# Breathing the kagome lattice: what broken inversion does to $\delta_w$

Dear colleague,

The real-space invariants of your gapped kagome flat band rest on exact inversion symmetry. Below I let the two kinds of triangle differ slightly and work out how far the invariants drift.

## Where inversion enters

Take $N$ isolated spinless bands in two dimensions with an inversion (or $C_2$) centre at the origin. The fixed points of the cell are $w=0,\ a_1/2,\ a_2/2,\ (a_1+a_2)/2$. The invariant momenta $K$ have $K\cdot a_1$ and $K\cdot a_2$ equal to $0$ or $\pi$: one is $\Gamma$, the other three are the $M$ points.

Suppose the bands come from localised orbitals, $m_\pm(w)$ of them with parity $\pm1$ at $w$. Inversion sends an orbital at $w$ to $-w=w-2w$, so its Bloch state at $K$ has parity $\pm e^{2iK\cdot w}$. Orbitals elsewhere come in pairs and give one even and one odd state at each $K$. With $n_-(K)$ odd states and $\delta_w=m_-(w)-m_+(w)$,

$$N-2n_-(K)=-\sum_w\delta_w\,e^{2iK\cdot w}.$$

The signs $e^{2iK\cdot w}$ form a $4\times4$ matrix whose square is 4, hence

$$\delta_w=\tfrac12\sum_K e^{2iK\cdot w}\,n_-(K)-N\,\delta_{w,0},$$

where $\delta_{w,0}$ is the Kronecker symbol. This formula also defines $\delta_w$ for bands without such orbitals. The parity theorem $(-1)^C=\prod_K(-1)^{n_-(K)}$ makes half-integer $\delta_w$ equivalent to an odd Chern number $C$. Localised orbitals require $\sum_w|\delta_w|\le N$. Integer values that violate this bound exclude them, and if also $C=0$ the obstruction is fragile under inversion and charge conservation alone.

Inversion enters when $n_-(K)$ is taken to be an integer: the Hamiltonian at $K$ must commute with the inversion matrix $\mathcal I_K$.

## The correction without it

Let $P(K)$ project on the bands, and keep the formula for $\delta_w$ with

$$n_-(K)=\mathrm{Tr}\,\big[P(K)\,(1-\mathcal I_K)/2\big].$$

Add a perturbation $V$ that is odd under inversion. At $K$ it connects states of opposite parity. The first-order change of $P$ is off-diagonal in the unperturbed eigenstates, where $\mathcal I_K$ is diagonal, so it drops out of the trace. At second order a weight $|V_{ba}|^2/(E_a-E_b)^2$ passes from each state $a$ in the set to each state $b$ outside it, and changes parity on the way:

$$\Delta n_-(K)=\sum_{a\ \mathrm{in},\ b\ \mathrm{out}}\xi_a\,\frac{|V_{ba}|^2}{(E_a-E_b)^2},\qquad \xi_a=\pm1\ \text{the parity of } a.$$

## The kagome band

Put one even orbital on each site, $A$ at $a_1/2$, $B$ at $a_2/2$, $C$ at $(a_1-a_2)/2$, with $a_1$ and $a_2$ of equal length at 60°. The origin is a hexagon centre. Spin-orbit coupling that conserves $s_z$ makes the hopping $t+i\lambda$ along $A\to B\to C\to A$ for spin up and $t-i\lambda$ for spin down, with $t,\lambda>0$. I treat spin up, where $N=1$. Breathing multiplies the hoppings by $1+\varepsilon$ on one kind of triangle and by $1-\varepsilon$ on the other, with $0\le\varepsilon<1$.

In units of $E_0=2\sqrt{t^2+\lambda^2}$ the matrix elements are

$$h_j=e^{i\varphi}(\cos\theta_j-i\varepsilon\sin\theta_j),\qquad \tan\varphi=\lambda/t,$$

with $h_1=H_{BA}$, $h_2=H_{CB}$, $h_3=H_{AC}$ and $\theta_1=k\cdot(a_2-a_1)/2$, $\theta_2=k\cdot a_1/2$, $\theta_3=-k\cdot a_2/2$.

**Without breathing.** At $\Gamma$ all states are even. For $\lambda<\sqrt3\,t$ the two lowest are split by $\Delta=4\sqrt3\,\lambda$, which opens the touching point of the flat band. At the $M$ point with $K\cdot a_1=\pi$, $K\cdot a_2=0$, site $B$ is even, lies at energy 0 and decouples. Sites $A$ and $C$ are odd, and their lower combination

$$\psi=\frac{1}{\sqrt2}\,(1,\ 0,\ -e^{-i\varphi})$$

has energy $-1$. The other $M$ points follow by threefold rotation. The lowest band thus has $n_-(\Gamma)=0$ and $n_-(M)=1$, so $\delta_0=\tfrac12$ and $\delta_w=-\tfrac12$ at the three sites. Its Chern number is odd.

**With breathing.** At $\Gamma$ nothing changes, since all $\sin\theta_j$ vanish. At the same $M$ point $h_1=i\varepsilon e^{i\varphi}$ and $h_2=-i\varepsilon e^{i\varphi}$, so

$$\langle B|V|\psi\rangle=\frac{i\varepsilon}{\sqrt2}\left(e^{i\varphi}-e^{-2i\varphi}\right).$$

The two paths into $B$ interfere, and their relative phase is $\pi+\Phi$, where $\Phi=3\varphi$ is the flux of one triangle. The energy denominator is 1 and $\psi$ is odd, which gives $n_-(M)=1-\kappa$ with

$$\boxed{\kappa=\varepsilon^2(1-\cos\Phi)+O(\varepsilon^4)}$$

The cubic term is absent because inversion maps $\varepsilon$ to $-\varepsilon$. The invariants become

$$\delta_0=\tfrac12-\tfrac32\kappa,\qquad \delta_w=-\tfrac12+\tfrac12\kappa\quad(w\neq0).$$

For $\lambda\ll t$ the flux is $\Phi\approx3\lambda/t$, and in terms of the splitting at $\Gamma$

$$\kappa\approx\frac{9}{2}\,\varepsilon^2\frac{\lambda^2}{t^2}=\frac{3}{32}\,\varepsilon^2\frac{\Delta^2}{t^2}.$$

The drift thus carries two small factors, the breathing squared and the spin-orbit splitting squared.

## How large it is

For a model kagome layer I assume $t=$ 200 meV, $\lambda=$ 10 meV and $\varepsilon=$ 0.1.

| Quantity | Value |
|---|---|
| splitting $\Delta$ at $\Gamma$ | 69.3 meV |
| flux $\Phi$ | 0.150 rad |
| $\kappa$, second order | 1.12 × 10⁻⁴ |
| $\kappa$, diagonalisation at $M$ | 1.14 × 10⁻⁴ |
| shift of $\delta_0$, diagonalisation | −1.71 × 10⁻⁴ |
| shift of $\delta_w$ at each site, diagonalisation | 5.72 × 10⁻⁵ |

These are values of the model.

The step from $\varepsilon^2(1-\cos\Phi)$ to its limit for $\lambda\ll t$ is tested here against diagonalisation at $M$, with $\lambda$ varied at fixed $t=$ 200 meV and $\varepsilon=$ 0.1. The second-order result stays close to the diagonalisation over the whole range, while the quadratic limit rises well above both as $\lambda$ grows.

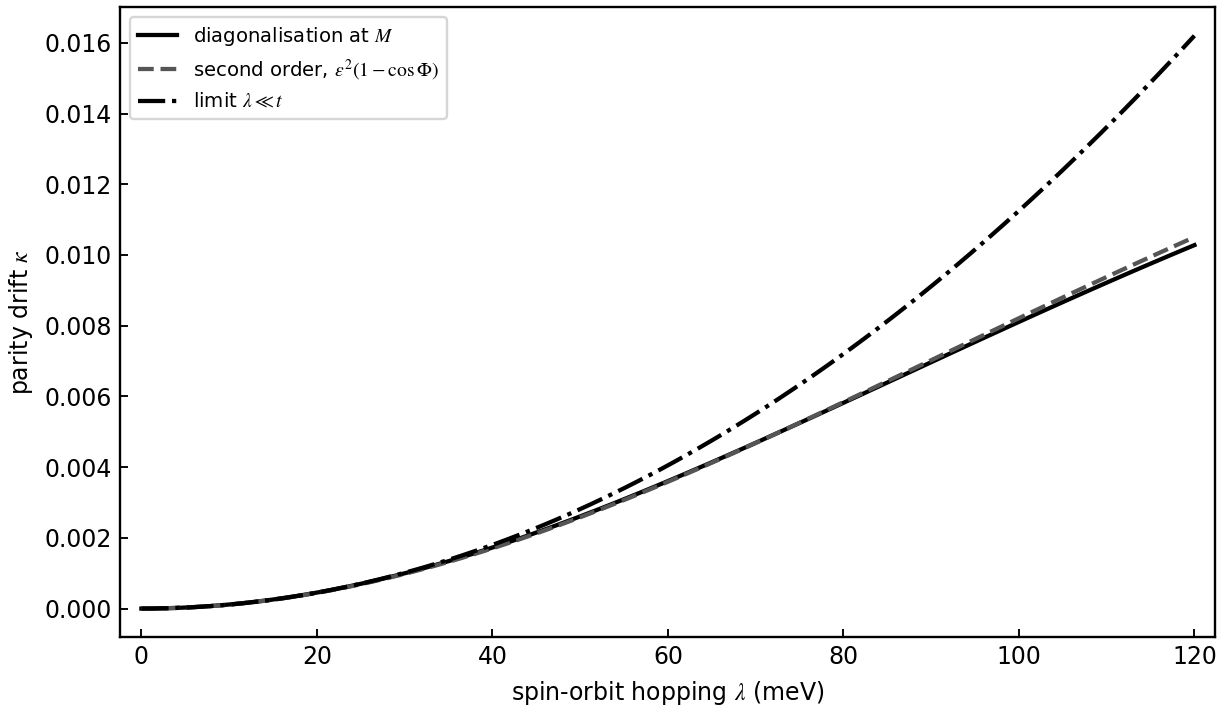

## What survives

The Chern number stays odd, because the lowest band stays isolated. The energies $x$ obey

$$x^3-s\,x-q=0,\qquad s=\sum_j|h_j|^2,\quad q=2\,\mathrm{Re}(h_1h_2h_3).$$

The inequality of arithmetic and geometric means gives $4s^3\ge27q^2$. Two levels meet when equality holds, which needs equal $|h_j|$ and a real product $h_1h_2h_3$. Equal $|h_j|$ occur at $\Gamma$ and at the two zone corners. At $\Gamma$ the product is $e^{i\Phi}$, which is not real for $0<\Phi<\pi$. At the corners it is

$$-\tfrac18\,e^{i\Phi}(1\pm i\sqrt3\,\varepsilon)^3.$$

The *lower* two levels meet if it is real and positive. That cannot happen while $\Phi+3\arctan(\sqrt3\,\varepsilon)<\pi$; here the left side is 0.664. The condition also holds for each smaller $\varepsilon$, so the band is carried from the symmetric lattice to the breathing one without a touching.

The two spins together behave differently. Without breathing, inversion acts trivially on spin, so the pair has $N=2$, $\delta_0=1$ and $\delta_w=-1$ at the three sites. Then $\sum_w|\delta_w|=4>2$, while the Chern numbers of the two spins cancel. Under inversion and charge conservation alone, this pair is fragile. Once $\varepsilon\neq0$, the bound loses its premise however small $\kappa$ is. If charge conservation is then the one symmetry imposed, the zero total Chern number admits two exponentially localised Wannier functions per cell, and these must mix the spins because each spin alone has odd $C$.

So a parity expectation value of $-1+2\kappa$ at $M$ still lets you identify the Chern band of one spin by continuity from $\varepsilon=0$. The fragility of the pair has no such continuation: it ends with inversion itself.